**The line under comment.** A flame of area $A_f$ burns inside an enclosure with an open vent of area $A_v$, and unburned gas leaves through the vent. The quasi-steady overpressure is

$$p=\frac{\rho_u}{2}\left[\frac{(s-1)\,S_u A_f}{C_d A_v}\right]^2 ,\qquad\text{or}\qquad A_v=\frac{(s-1)\,S_uA_f}{C_d}\sqrt{\frac{\rho_u}{2p}} .$$

**Symbols.** $P$ is the absolute pressure in the enclosure, $P_a$ the ambient pressure and $p=P-P_a$ the overpressure. $S_u$ is the burning velocity, the speed of the front relative to the unburned gas just ahead of it. $\rho_u$ and $\rho_b$ are the densities of unburned and freshly burned gas, $s=\rho_u/\rho_b$ is the expansion ratio, and $C_d$ is the discharge coefficient of the vent.

**Premises.**

1. The enclosure has rigid walls and fixed volume $V$, and the vent is open from the start.
2. Both gases are ideal, with one common constant heat capacity ratio $\gamma$. Away from the front each parcel changes its state isentropically.
3. The pressure in the enclosure is uniform, and $p\ll P_a$.
4. The front is thin, and $S_u$, $s$, $\rho_u$ and $C_d$ are treated as constants.
5. The gas that leaves is unburned. It starts nearly at rest, flows steadily and without friction to the jet, and meets ambient pressure there.

---

### Comment 1. On "gas production": why $s-1$ and not $s$

In a time $dt$ the front consumes the mass $\rho_uS_uA_f\,dt$. That mass occupied the volume $S_uA_f\,dt$ before it burned. Afterwards it occupies

$$\frac{\rho_uS_uA_f\,dt}{\rho_b}=s\,S_uA_f\,dt .$$

The burned gas gains $sS_uA_f$ per unit time, while the unburned gas loses $S_uA_f$. The net production of volume is the difference,

$$G=(s-1)\,S_uA_f .$$

A count of mass confirms this. At constant pressure the burned region grows at the rate $sS_uA_f$, and each unit of volume it takes over changes its density from $\rho_u$ to $\rho_b=\rho_u/s$. The mass in the enclosure therefore falls at the rate

$$(\rho_u-\rho_b)\,sS_uA_f=\rho_u\left(1-\frac1s\right)sS_uA_f=\rho_u(s-1)S_uA_f .$$

This mass leaves at density $\rho_u$, so its volume flow is again $G$. If $s=1$, the flame displaces nothing and $p=0$, as it must be.

### Comment 2. On "balancing": the equation behind the balance

Let $Q$ be the volume flow to the vent, measured at the density $\rho_u$ inside the enclosure. The unburned gas has mass $m_u$ and volume $V_u=m_u/\rho_u$. It loses mass to the flame and to the vent:

$$\frac{dm_u}{dt}=-\rho_u(S_uA_f+Q).$$

Isentropic compression gives $1/\rho_u\propto P^{-1/\gamma}$. The product rule then yields

$$\frac{dV_u}{dt}=-S_uA_f-Q-\frac{V_u}{\gamma P}\frac{dP}{dt}.$$

Every burned parcel, whatever its temperature, shrinks at the same relative rate $(1/\gamma P)\,dP/dt$. Summing over the parcels and adding the newly burned volume gives

$$\frac{dV_b}{dt}=sS_uA_f-\frac{V_b}{\gamma P}\frac{dP}{dt}.$$

Since $V_u+V_b=V$ is fixed, the two rates add to zero:

$$\frac{V}{\gamma P}\frac{dP}{dt}=G-Q .$$

The left side is storage by compression. "Quasi-steady" means that this term is dropped, which leaves $Q=G$. Comments 5 and 6 determine what the omission costs.

### Comment 3. On "uniform pressure": the step across the flame

In the frame of a locally plane, steady front, gas enters at speed $S_u$ and leaves at speed $sS_u$. Conservation of momentum gives

$$P_u-P_b=\rho_b(sS_u)^2-\rho_uS_u^2=\rho_uS_u^2(s-1).$$

Dividing by the overpressure formula,

$$\frac{P_u-P_b}{p}=\frac{2}{s-1}\left(\frac{C_dA_v}{A_f}\right)^2 .$$

The pressure step is thus a small part of $p$ when $(C_dA_v/A_f)^2\ll(s-1)/2$.

### Comment 4. On "incompressible outflow": Bernoulli and its first correction

For constant density, Bernoulli's theorem along a streamline from the resting gas to the jet reads $P=P_a+\rho_uv^2/2$. Hence $v=\sqrt{2p/\rho_u}$. The coefficient $C_d$ is defined by $Q=C_dA_vv$, so that

$$Q=C_dA_v\sqrt{\frac{2p}{\rho_u}} .$$

Setting $Q=G$ and squaring gives the overpressure formula; solving for $A_v$ gives the vent area.

Now let the gas expand isentropically on its way out, with the same $C_d$. Put $x=p/P$, so that $P_a/P=1-x$. Integrating $v\,dv=-dP'/\rho'$ with $\rho'=\rho_u(P'/P)^{1/\gamma}$ gives

$$\frac{v^2}{2}=\frac{P}{\rho_u}\int_{1-x}^{1}y^{-1/\gamma}\,dy=\frac{P}{\rho_u}\,\frac{\gamma}{\gamma-1}\left[1-(1-x)^{(\gamma-1)/\gamma}\right].$$

The jet density is $\rho_u(1-x)^{1/\gamma}$. Referred to the density inside, the volume flow is therefore $Q=C_dA_v(1-x)^{1/\gamma}v$. The two factors of $Q^2$ expand as

$$\frac{\gamma}{\gamma-1}\left[1-(1-x)^{(\gamma-1)/\gamma}\right]=x+\frac{x^2}{2\gamma}+\dots,\qquad (1-x)^{2/\gamma}=1-\frac{2x}{\gamma}+\dots$$

Their product is $x-3x^2/(2\gamma)+\dots$. With $Px=p$ and a square root,

$$Q=C_dA_v\sqrt{\frac{2p}{\rho_u}}\left(1-\frac{3x}{4\gamma}+\dots\right).$$

To first order in $x$, expansion in the vent raises the required area by the fraction $3x/(4\gamma)$.

### Comment 5. On "quasi-steady": how the pressure reaches its balance

Hold $A_f$ fixed for a moment, and let $p_*$ be the overpressure at which $Q=G$. Since $Q\propto\sqrt p$, put $p=p_*\eta^2$; then $Q=G\eta$. To leading order in $p/P_a$ the storage equation becomes

$$\frac{V}{\gamma P_a}\,2p_*\eta\,\frac{d\eta}{dt}=G(1-\eta),$$

or

$$\tau\,\eta\,\frac{d\eta}{dt}=1-\eta,\qquad \tau=\frac{2Vp_*}{\gamma P_aG}.$$

Separating variables and starting from $p=0$,

$$\frac t\tau=\int_0^\eta\frac{w\,dw}{1-w}=-\eta-\ln(1-\eta).$$

The pressure rises towards $p_*$ without overshoot. It reaches $\eta=$ 0.9, that is $p=$ 0.81 $p_*$, at $t=$ 1.40 $\tau$. Near the balance, $1-\eta$ decays as $e^{-t/\tau}$, so $\tau$ is the memory of the enclosure.

### Comment 6. On a growing flame: size and sign of the error

Now let $A_f$ grow, with the growth time $t_A=A_f/(dA_f/dt)$. The quasi-steady pressure $p_*$ is proportional to $A_f^2$, so $dp_*/dt=2p_*/t_A$. Inserted in the storage term, this gives its share of the production:

$$\varepsilon=\frac{V}{\gamma P_aG}\,\frac{2p_*}{t_A}=\frac{\tau}{t_A}.$$

Once the starting transient of Comment 5 has decayed, the condition for the quasi-steady formula is therefore $\tau\ll t_A$.

For a spherical flame of radius $r$, the burned volume grows as $4\pi r^2\,dr/dt=sS_u\,4\pi r^2$. Hence $dr/dt=sS_u$ and

$$t_A=\frac{4\pi r^2}{8\pi r\,sS_u}=\frac{r}{2sS_u}.$$

The compression of the burned gas has been left out of this growth law. Relative to $sS_uA_f$ it amounts to $\varepsilon\,(V_b/V)(s-1)/s$, which is less than $\varepsilon$. Treating $S_u$ and $s$ as constants and using this growth law, the outflow is $Q=G(1-\varepsilon)$ to first order. The overpressure is then

$$p=p_*(1-2\varepsilon).$$

The sign can be fixed without an expansion. While $dp/dt\ge0$, the storage equation gives $Q\le G$, and hence $p\le p_*$ at that instant. At the highest overpressure, whether it occurs during the burn or at the end of the interval considered, $dp/dt\ge0$ holds. The peak therefore does not exceed the largest value of $p_*$ in that interval. Within the incompressible vent law, an area calculated from the largest $A_f$ keeps the peak at or below the chosen limit.

### Comment 7. On "unburned gas": what changes when burned gas leaves

Suppose that the vent passes freshly burned gas of density $\rho_b$ instead, with the same $A_f$ and $C_d$. The outflow is now subtracted from $dV_b/dt$ rather than from $dV_u/dt$. The sum of the two rates is unchanged, so the required volume flow is still $G$. The density in Bernoulli's theorem becomes $\rho_b=\rho_u/s$, and

$$p_{\text{burned}}=\frac{\rho_b}{2}\left[\frac{(s-1)S_uA_f}{C_dA_v}\right]^2=\frac ps .$$

For equal overpressure, the outflow of unburned gas needs a vent larger by the factor $\sqrt s$.

### Comment 8. On the exponents

At fixed $A_v$ the overpressure grows as $(S_uA_f)^2$. A flame whose area is doubled by wrinkling produces four times the overpressure. Keeping the old overpressure requires twice the vent area. Halving the permitted overpressure raises the area by the factor $\sqrt2$.

### Comment 9. On $s$ and $\rho_u$ for methane and air

Take model air with $\nu$ molecules of nitrogen per molecule of oxygen, and complete combustion of the stoichiometric mixture to water vapour:

$$\mathrm{CH_4}+2(\mathrm{O_2}+\nu\,\mathrm{N_2})\rightarrow\mathrm{CO_2}+2\,\mathrm{H_2O}+2\nu\,\mathrm{N_2}.$$

There are $3+2\nu$ molecules on each side. Mass is conserved, so the mean molecular mass $\bar m$ is also the same on each side. At equal pressure the ideal gas law then gives

$$s=\frac{\rho_u}{\rho_b}=\frac{T_b}{T_u},\qquad \rho_u=\frac{P_a\bar m}{k_BT_u},\qquad \bar m=\frac{m_{\mathrm{CH_4}}+2(m_{\mathrm{O_2}}+\nu\,m_{\mathrm{N_2}})}{3+2\nu}.$$

Here $T_u$ and $T_b$ are the temperatures of the unburned and burned gas. The density is evaluated at $P_a$, to leading order in $p/P_a$.

---

### Numerical illustration: methane and air in an abatement enclosure

A cubic model enclosure of side 1 m has filled with a stoichiometric mixture of methane and air. Ignition occurs at its centre. The vent is to hold the overpressure to 1 kPa when the flame, treated as a sphere, has a radius of 0.4 m. At that radius the sphere still lies inside the walls.

| Quantity | Value | Status |
|---|---|---|
| Ambient pressure $P_a$ | 100 kPa | given |
| Unburned gas temperature $T_u$ | 300 K | given |
| Molecular masses of CH₄, O₂, N₂ | 16.04, 32.00, 28.01 amu | given |
| Nitrogen per oxygen $\nu$ | 3.76 | assumed |
| Burned gas temperature $T_b$ | 2200 K | assumed |
| Burning velocity $S_u$ | 0.4 m/s | assumed |
| Discharge coefficient $C_d$ | 0.6 | assumed |
| Heat capacity ratio $\gamma$ | 1.4 | assumed |

**Gas and flame.** The formulas of Comment 9 give $s=$ 7.33 and $\rho_u=$ 1.11 kg/m³. The flame area is $A_f=4\pi r^2=$ 2.01 m², and the net volume production is $G=$ 5.09 m³/s.

**Vent.** The jet speed is $\sqrt{2p/\rho_u}=$ 42.5 m/s. The required area is

$$A_v=\frac{G}{C_d}\sqrt{\frac{\rho_u}{2p}},$$

which gives $A_v=$ 0.200 m². This is less than the area of one wall.

**Checks of the premises.**

- Expansion in the vent would raise the area by the fraction $3x/(4\gamma)=$ 0.0053.
- The pressure step across the flame is 0.0011 of the overpressure.
- The memory time is $\tau=$ 2.80 ms and the growth time is $t_A=$ 68.2 ms. Their ratio is $\varepsilon=$ 0.041, which is below one tenth.
- With the first-order storage correction, the overpressure at this radius is 0.918 kPa, below the limit used for the vent.

These values belong to the model enclosure with its assumed flame and vent parameters: a vent of 0.200 m² meets the chosen limit up to the stated flame radius, within the incompressible vent law.

The overpressure $p$ is plotted against the flame radius $r$, from the quasi-steady formula and with the first-order storage correction, for a fixed vent of 0.200 m², an enclosure of side 1 m and the gas and flame values of the table. Both curves steepen as the flame grows, and the quasi-steady one reaches the limit of 1 kPa at $r=$ 0.4 m. The corrected curve stays below it, and the gap widens with the radius.

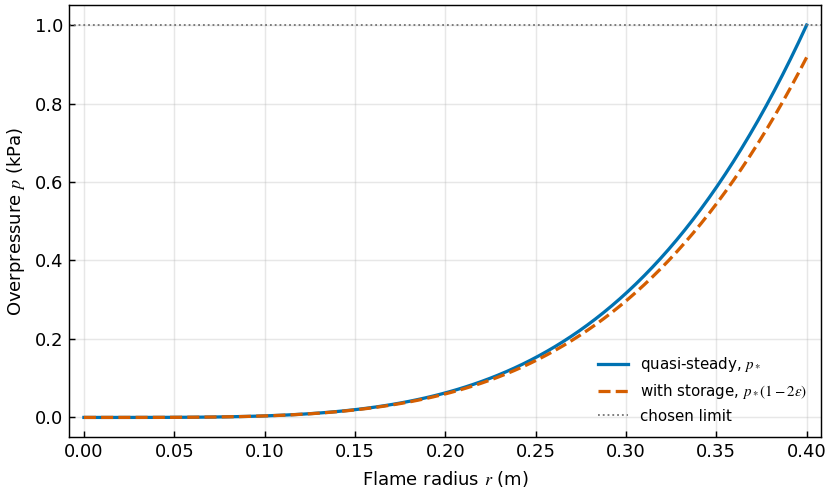

